# Critical pinhole radius in a molten film

**Premises and conventions**

- A liquid film of uniform thickness $h$ lies on a flat, rigid, inert solid. Vapour is above it.
- The surface energies per area are $\gamma$ (liquid–vapour), $\gamma_{sl}$ (solid–liquid) and $\gamma_{sv}$ (solid–vapour). They are isotropic and constant.
- The equilibrium contact angle $\theta$ is measured through the liquid, with $0<\theta<\pi$. Young's law reads $\gamma_{sv}=\gamma_{sl}+\gamma\cos\theta$.
- A pinhole reaches down to the solid, its floor is dry, and its wall is vertical. Its radius is $r$.
- Temperature and liquid volume are fixed. Gravity, line tension, long-range forces across the film and inertia are left out. The radius therefore moves in the direction in which the surface energy falls.
- $W$ is the surface energy of the film with the hole minus that of the intact film.

A vertical wall meets the solid at the angle $\pi/2$. For $\theta\neq\pi/2$ it does not satisfy Young's law at the contact line. The results below thus belong to the family of vertical-walled holes, in which $r$ is the one free variable.

## Problem 1: Energy gained on the floor

Liquid is withdrawn from a unit area of the solid, far from any wall. Find the change of surface energy in terms of $\gamma$ and $\theta$.

**Solution.** Two interfaces vanish, liquid–vapour on top and solid–liquid below. One interface appears, solid–vapour. The change per area is

$$\gamma_{sv}-\gamma_{sl}-\gamma .$$

Young's law replaces $\gamma_{sv}-\gamma_{sl}$ by $\gamma\cos\theta$:

$$\gamma_{sv}-\gamma_{sl}-\gamma=-\gamma(1-\cos\theta).$$

This is negative for every $\theta$ in the stated range. Uncovering the floor releases energy even when $\theta<\pi/2$. The two separate solid energies have dropped out, so $\gamma$ and $\theta$ suffice from here on.

## Problem 2: Energy of a pinhole

The film is laterally unbounded. Find $W(r)$ for a circular pinhole, and show that the displaced liquid does not change the answer.

**Solution.** The floor has area $\pi r^2$ and contributes $-\pi r^2\gamma(1-\cos\theta)$ by Problem 1. The wall is a new liquid–vapour surface of area $2\pi rh$ and costs $2\pi rh\gamma$.

The displaced volume $\pi r^2h$ spreads evenly over the rest of the film. Let the film first have a finite area $A$, repeated periodically so that it has no outer edge. Volume conservation gives the new thickness

$$h'=\frac{h}{1-\pi r^2/A}.$$

The flat parts of the film have an energy that depends on their area and not on their thickness. Thickening thus enters through the wall height alone. For $A\to\infty$ at fixed $r$, $h'\to h$, and

$$W(r)=2\pi rh\gamma-\pi r^2\gamma(1-\cos\theta).$$

The cost is linear in $r$ and the gain is quadratic. At small $r$ the cost prevails, at large $r$ the gain.

## Problem 3: The critical radius

Find the radius that separates closing from growing pinholes.

**Solution.** Differentiate at fixed $h$:

$$\frac{dW}{dr}=2\pi\gamma\left[h-r(1-\cos\theta)\right].$$

The bracket vanishes at

$$r^*=\frac{h}{1-\cos\theta}.$$

The second derivative, $-2\pi\gamma(1-\cos\theta)$, is negative, so $r^*$ is a maximum of $W$. For $r<r^*$ the energy falls as $r$ decreases, and the pinhole closes. For $r>r^*$ it falls as $r$ increases, and the pinhole grows. At $r=r^*$ the hole is in unstable equilibrium.

Three consequences follow from the formula:

- $r^*$ does not depend on $\gamma$ at fixed $\theta$.
- $r^*$ is proportional to $h$. A given pinhole of radius $r$ grows if the film is thinner than $r(1-\cos\theta)$.
- Since $1-\cos\theta<2$, $r^*>h/2$. A pinhole with $r\le h/2$ closes at every contact angle in the stated range.

## Problem 4: The same balance as a force

Find the outward force per length of rim. Then compare the circular hole with a straight slit of width $w$ and fixed length $L$, continued periodically along its length.

**Solution.** An outward step $dr$ moves a rim of length $2\pi r$. The outward force per length is

$$f=-\frac{1}{2\pi r}\frac{dW}{dr}=\gamma(1-\cos\theta)-\frac{\gamma h}{r}.$$

The first term is the energy released per newly dry area. The second is the capillary pressure $\gamma/r$ of a cylindrical wall times its height $h$; it pulls the wall towards the axis. The two terms cancel at $r=r^*$.

The slit has two walls of total area $2Lh$, whatever its width. Its energy is

$$W_{\text{slit}}=2Lh\gamma-Lw\gamma(1-\cos\theta),\qquad \frac{dW_{\text{slit}}}{dw}=-L\gamma(1-\cos\theta)<0 .$$

An open slit therefore widens at any $w>0$. The critical radius of the circular hole arises because its wall lengthens as the hole grows.

## Problem 5: Barrier and break-even radius

Find the energy at $r^*$ and the radius at which the pinhole has the same energy as the intact film.

**Solution.** Insert $r^*$ into $W$:

$$W^*=\frac{2\pi\gamma h^2}{1-\cos\theta}-\frac{\pi\gamma h^2}{1-\cos\theta}=\frac{\pi\gamma h^2}{1-\cos\theta}.$$

With $x=r/r^*$ the energy takes a form free of parameters:

$$\frac{W}{W^*}=2x-x^2 .$$

It vanishes at $x=0$ and at $x=2$. A pinhole with $r^*<r<2r^*$ has more energy than the intact film and still grows, because the slope of $W$ decides and not its sign. The condition $W<0$ would give a threshold twice too large.

## Problem 6: Pinholes that are not round

A vertical-walled hole has an outline of perimeter $sP_0$ and area $s^2S_0$. The shape is held fixed and the scale $s$ varies. Find the critical area and compare it with that of a circle.

**Solution.** The floor and wall terms carry over:

$$W(s)=\gamma\left[sP_0h-s^2S_0(1-\cos\theta)\right].$$

Setting $dW/ds=0$ gives

$$s^*=\frac{P_0h}{2S_0(1-\cos\theta)}=\frac{P_0r^*}{2S_0}.$$

The critical area is $S^*=s^{*2}S_0$, hence

$$\frac{S^*}{\pi r^{*2}}=\frac{P_0^2}{4\pi S_0}\ge 1 .$$

The inequality is the isoperimetric theorem, with equality for the circle. At fixed shape, the circle has the smallest critical area.

For a square, $P_0=4$ and $S_0=1$. The critical side is $2r^*$ and the area ratio is $4/\pi$. For an ellipse with axes in the ratio 2:1, the area ratio is 1.19.

## Problem 7: An array of pinholes

Each square cell of area $A$ contains one circular pinhole, and all holes have the same radius. The displaced liquid stays in its cell and spreads evenly. Find the condition for the stationary radii.

**Solution.** Keep the wall height $h'$ of Problem 2:

$$W=\frac{2\pi rh\gamma}{1-\pi r^2/A}-\pi r^2\gamma(1-\cos\theta).$$

Let $r^*$ still denote $h/(1-\cos\theta)$. Put $x=r/r^*$, $\alpha=\pi r^{*2}/A$ and $u=\alpha x^2$, where $u$ is the dry fraction of the cell. Then $dW/dr=0$ becomes

$$x=\frac{1+u}{(1-u)^2}=1+3\alpha x^2+5\alpha^2x^4+\dots$$

All coefficients on the right are positive, so the right side is a strictly convex function of $x$. The straight line on the left meets it at most twice.

When there are two crossings, the smaller $x$ is a maximum of $W$ and sets the critical radius. To first order in $\alpha$ it lies at $x=1+3\alpha$. The limited cell raises the threshold, since growth now also makes the wall taller. The larger $x$ is a minimum of $W$. There the hole stops growing, provided that it still fits into its cell.

## Problem 8: Molten germanium on silica

A model of a molten germanium film on silica has thickness $h=$ 50 nm and temperature 1250 K. The assumed contact angle is 120° and the assumed surface energy is $\gamma=$ 0.6 J/m². The film contains well-separated pinholes of radius 20 nm and 45 nm.

(a) Which of them grow?

(b) How does the verdict depend on the assumed angle?

(c) What is the barrier for making a critical hole in the intact film?

(d) What changes in a square array of pitch 1000 nm with one pinhole per cell?

**Solution.** (a) Problem 3 gives

$$r^*=\frac{h}{1-\cos\theta},$$

which is 33.3 nm. The force per rim length follows from Problem 4, with positive values pointing outward.

| Pinhole radius (nm) | $f$ (N/m) | Result |
|---|---|---|
| 20 | −0.600 | closes |
| 45 | 0.233 | grows |

The larger hole lies between $r^*$ and $2r^*$. It grows although its energy is still above that of the intact film. In a film thicker than $r(1-\cos\theta)=$ 67.5 nm, the same hole would close.

(b) The smaller radius is below $h/2$. By Problem 3 this hole closes at every contact angle between $0$ and $\pi$, so its fate does not rest on the assumed angle. The larger hole grows if $r(1-\cos\theta)>h$, that is, if

$$\cos\theta<1-\frac{h}{r}.$$

This requires $\theta$ above 96.4°, which the assumed angle satisfies.

The critical radius falls steadily as the contact angle rises, crossing the radius of the larger pinhole but staying above that of the smaller one. The plot shows $r^*$ against $\theta$ at the fixed thickness $h=$ 50 nm, with horizontal lines at the two pinhole radii and a vertical line at the assumed angle. A pinhole grows where its horizontal line lies above the curve and closes where it lies below.

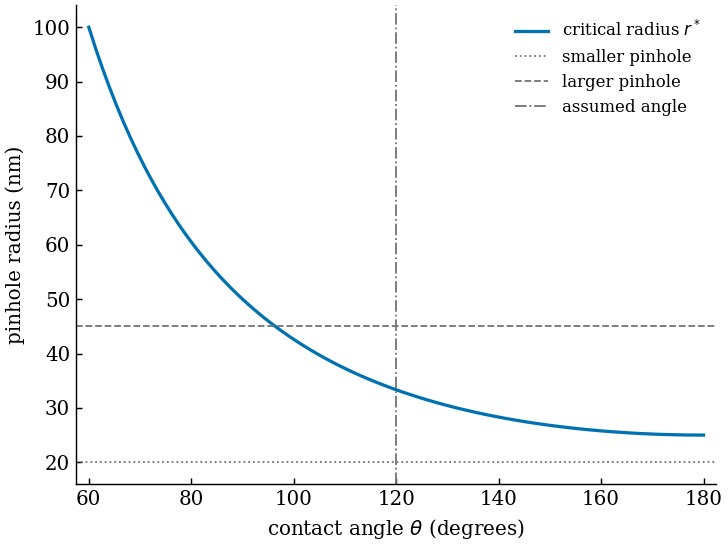

(c) Problem 5 gives $W^*=$ 3.14 × 10⁻¹⁵ J. In thermal units, $W^*/k_BT=$ 1.82 × 10⁵. The Boltzmann factor $e^{-W^*/k_BT}$ of a critical vertical-walled hole contains this number as its negative exponent. Because $W^*\propto h^2$, halving the thickness divides the exponent by four.

(d) The cell gives $\alpha=$ 0.00349. The smaller root of the condition in Problem 7 is $x=$ 1.011, so the critical radius rises to 33.7 nm. Both verdicts of part (a) remain.

The larger root gives a final radius of 456 nm. This is less than half the pitch, so the hole fits into its cell. The liquid around it has then thickened to 144 nm, and the dry fraction is 0.652.

For the model film, the criterion is thus

$$r>r^*=\frac{h}{1-\cos\theta},$$

with a threshold of 33.3 nm for an isolated round pinhole with vertical walls.